Dear colleague,

The first calculation in this letter is wrong, and I mark it so before it starts. It averages the stresses of an alumina/silica barrier stack without weighting them by thickness. It then predicts that a channel crack can run through a stack in which, by the mended calculation, it cannot. Both calculations rest on the same model, so I begin with that.

The model

A stack of n bonded, linear elastic layers lies on a polymer coating of thickness t and shear modulus μ, and the coating lies on a rigid, flat carrier. Layer i has thickness hᵢ and plane-strain modulus E′ᵢ = Eᵢ/(1 − νᵢ²), where Eᵢ is Young's modulus and νᵢ is Poisson's ratio. Its fracture energy is Γᵢ per unit area of crack, both faces included. The crack is a single straight channel in the plane x = 0 that cuts every layer. Before cracking, layer i carries a uniform stress σᵢ normal to that plane, with tension counted positive. The premises are these.

(a) The layers move together. They share one displacement u(x) along x, measured from the uncracked state, and they do not bend. I write ε = du/dx for the change of strain.

(b) Far behind the crack front nothing varies along the channel, and the strain along the channel keeps its uncracked value.

(c) The polymer stays whole, elastic and bonded. It acts as a bed of independent columns in simple shear, which pull back on the stack with a traction μu/t and store an energy μu²/(2t) per unit area.

(d) The stack extends without limit on both sides. The channel is long and advances slowly, with a front of fixed shape.

By (d), a unit advance of the channel turns a unit slice of uncracked material into a unit slice like those far behind the front. Call the elastic energy released in that exchange D. The new crack costs

R = Σ Γᵢhᵢ,   (1)

and Griffith's energy balance allows the advance when D ≥ R. Both D and R are energies per unit length of channel.

Take a stack of 5 pairs, so that n = 10. Each pair has an alumina layer of thickness hₐ = 20 nm and a silica layer of thickness hₛ = 80 nm, and the coating has t = 1 μm. The following are assumed round parameters, so every numerical result belongs to this model stack and not to the real materials:

Alumina: σₐ = 500 MPa, E′ₐ = 180 GPa, Γₐ = 20 J/m².
Silica: σₛ = 100 MPa, E′ₛ = 75 GPa, Γₛ = 8 J/m².
Polymer: μ = 250 MPa.

Equation (1) then gives R = 5.20 × 10⁻⁶ J/m.

The wrong attempt

A dagger † marks each quantity that the slip contaminates. The plan is to replace the stack by one uniform film and to crack that film. Give it the total thickness and the mean modulus

H = Σ hᵢ,   Ē = (Σ E′ᵢhᵢ)/H,   (W1)

which are 500 nm and 96 GPa. Give it the average of the layer stresses, and hence a force per unit width N†:

σ† = (Σ σᵢ)/n,   N† = σ†H.   (W2)

Half the layers are alumina and half are silica, so σ† = (σₐ + σₛ)/2 = 300 MPa and N† = 150 N/m.

After cracking, the film carries the force H(σ† + Ēε) per unit width. Its gradient balances the traction of the polymer, so ĒH d²u/dx² = μu/t. On the side x > 0, the solution that decays far away and leaves the crack face free of force is

u = u₀† exp(−x/ℓ),   ℓ = √(ĒHt/μ),   u₀† = σ†ℓ/Ē.   (W3)

As the gap opens from zero to 2u₀†, the force holding the faces together falls linearly from N† to zero. The energy released is half the product of the initial force and the final gap:

D† = N†u₀† = (N†)² √(t/(μĒH)).   (W4)

This gives D† = 6.50 × 10⁻⁶ J/m, and so

D†/R = 1.25 > 1.   (W5)

The wrong conclusion is that a long channel can run through the stack with no added load.

The symptom

Describe the same stack again, this time listing each silica layer as m slices of thickness hₛ/m. The slices are bonded and have the stress, modulus and fracture energy of the layer they came from. Nothing physical has changed, and H, Ē and R keep their values. But each pair now has 1 + m entries, and (W2) gives

σ† = (σₐ + mσₛ)/(1 + m).

Carrying this through (W4), we find:

m = 1: σ† = 300 MPa, D†/R = 1.25.
m = 2: σ† = 233 MPa, D†/R = 0.756.
m = 4: σ† = 180 MPa, D†/R = 0.450.
m = 8: σ† = 144 MPa, D†/R = 0.290.

An imaginary line drawn through the middle of each silica layer is enough to stop the crack. That is the symptom: the verdict depends on how we list the layers, whereas the energy released is a property of the stack.

A limit shows the same fault. Let the alumina thickness tend to zero at fixed σₐ. What remains is a plain silica film at 100 MPa, yet (W2) with the original listing still assigns it 300 MPa. In this limit D† is 9.0 times the energy that (W4) gives for the plain silica film, and the excess comes from layers that are no longer there.

The faulty line

The fault is in (W2). The force per unit width across a section is the integral of the stress over the thickness, and for layers of uniform stress that integral is

N = Σ σᵢhᵢ.   (2)

A uniform film that carries this force must have the stress N/H, in which layer i has the weight hᵢ/H. Line (W2) gives it the weight 1/n. Our alumina makes up 20 percent of the thickness, but it received half the weight.

The true mean stress is N/H = 180 MPa, and N = 90 N/m. The row m = 4 above has this same mean stress, because with that slicing all entries are equally thick and the two sets of weights coincide.

The mended derivation

I now start from the separate layers, so that the weights follow from the energy. By (a) and (b), the stress in layer i after cracking is σᵢ + E′ᵢε. The stress along the channel does no work, since the strain in that direction is unchanged. The energy per unit volume of layer i therefore changes by σᵢε + E′ᵢε²/2.

Multiply by hᵢ and add the layers. The term linear in ε has the coefficient N of equation (2), and the quadratic term brings in the stretching stiffness

A = Σ E′ᵢhᵢ.   (3)

Now add the energy of the polymer from (c), and count both sides of the channel, which are mirror images. The change of elastic energy per unit length of channel is

ΔU = 2 ∫ [Nε + Aε²/2 + μu²/(2t)] dx,   (4)

with the integral taken from x = 0 to ∞.

Equilibrium makes ΔU a minimum. Vary u by δu and integrate by parts, with u vanishing far away:

δ(ΔU) = 2 ∫ [μu/t − A d²u/dx²] δu dx − 2 [N + Aε(0)] δu(0).

Both brackets must vanish, so

A d²u/dx² = μu/t,   N + Aε(0) = 0.   (5)

Because the layers share one displacement, the condition at the crack face is a condition on their total force. The decaying solution of (5) is

u = u₀ exp(−x/ℓ),   ℓ = √(At/μ),   u₀ = Nℓ/A.   (6)

Put this into (4). The first term integrates to −Nu₀ and the second to Au₀²/(4ℓ). The third gives μu₀²ℓ/(4t), which equals the second because μ/t = A/ℓ². Hence

ΔU = −2Nu₀ + Au₀²/ℓ = −N²ℓ/A,

and the energy released is

D = −ΔU = N² √(t/(μA)).   (7)

The square hides the sign of N, which needs its own condition. The faces cannot pass through each other, so u(0) ≥ 0. For any decaying displacement the first term of (4) contributes −2Nu(0), and the other two cannot be negative. If N ≤ 0, the minimum is therefore u = 0 and no energy is released.

Under premises (a) to (d), a channel through the whole stack thus requires

N² √(t/(μA)) ≥ Σ Γᵢhᵢ,   with N = Σ σᵢhᵢ > 0 and A = Σ E′ᵢhᵢ.   (8)

Each of the three sums is a sum of a layer property times a thickness. Slicing a layer leaves all three unchanged, and a layer of vanishing thickness drops out of all three, so both symptoms are gone. Since A = ĒH, equation (7) is (W4) with N in place of N†, which confirms that (W2) was the single faulty line.

For our stack A = 48000 N/m and ℓ = 13.9 μm. Equation (7) gives D = 2.34 × 10⁻⁶ J/m, so

D/R = 0.450 < 1.

The channel cannot advance.

The size of the error

Subtracting (2) from (W2), and using the fact that deviations from an arithmetic mean sum to zero, we get

N† − N = −Σ (σᵢ − σ†)(hᵢ − H/n).   (9)

The slip is invisible when all the layers are equally thick or all equally stressed, so a check on such a stack would not expose it. For p pairs of alumina and silica, equation (9) becomes

N† − N = (p/2)(σₐ − σₛ)(hₛ − hₐ).   (10)

The force is overestimated when the thinner layer has the higher tension, and underestimated when the thicker layer has it. In our stack the excess is 60 N/m, and N†/N = 1.67.

The stiffness A and the cost R are untouched by the slip. The opening of an existing channel, 2u₀ = 2Nℓ/A, is therefore wrong by that same factor: the attempt gives 86.6 nm in place of 52.0 nm. The released energy goes as the square of the force, so D†/D = 2.78.

The error grows again if you use the criterion to choose the coating. Equality in (8) defines the threshold thickness at and above which the channel can run:

tₜₕ = μAR²/N⁴.   (11)

The mended value is 4.95 μm and the wrong one is 0.641 μm, too small by the factor (N†/N)⁴ = 7.72. Our coating of 1 μm lies between the two, which is why the verdicts differ.

At the given coating thickness, equality in (8) defines a threshold force instead:

Nₜₕ = √R (μA/t)^(1/4) = 134 N/m.   (12)

Suppose you stretch the carrier uniformly along x by a strain e, with no strain along the channel, and then hold it fixed. Each σᵢ rises by E′ᵢe, so N rises by Ae. The threshold is reached at e = (Nₜₕ − N)/A = 0.0921 percent. The wrong attempt leaves no such margin, because N† already exceeds Nₜₕ.

Equation (10) also shows that the slip can pass an unsafe stack. Exchange the two thicknesses, making the alumina 80 nm and the silica 20 nm thick, and keep everything else. The list of stresses and the total thickness are the same, so (W2) again returns 150 N/m, while the true force has risen to 210 N/m. For this stack A = 79500 N/m and R = 8.80 × 10⁻⁶ J/m. The wrong attempt gives D†/R = 0.574 and declares that no channel can run. Criterion (8) gives D/R = 1.12, so a long channel can run. The unweighted average thus rejects the first stack, which resists channelling, and accepts the second, which does not.

The plot below shows D/R and D†/R against the alumina fraction of the thickness, for 5 pairs with H = 500 nm, t = 1 μm and the material parameters held fixed. The mended ratio rises as alumina replaces silica, whereas the wrong one falls, because N† stays at 150 N/m while A and R grow. The curves meet only where the layers are equally thick, and for each of our two stacks, at fractions of 0.20 and 0.80, they lie on opposite sides of the threshold.

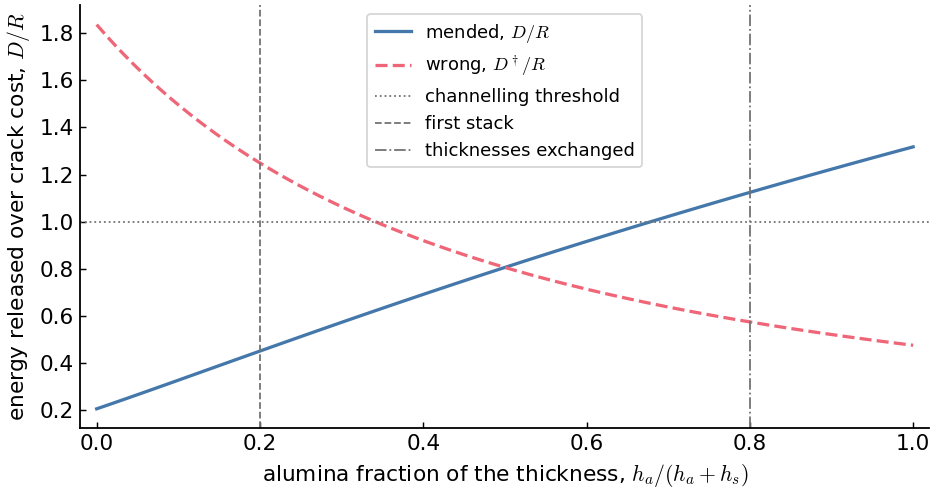

With best wishes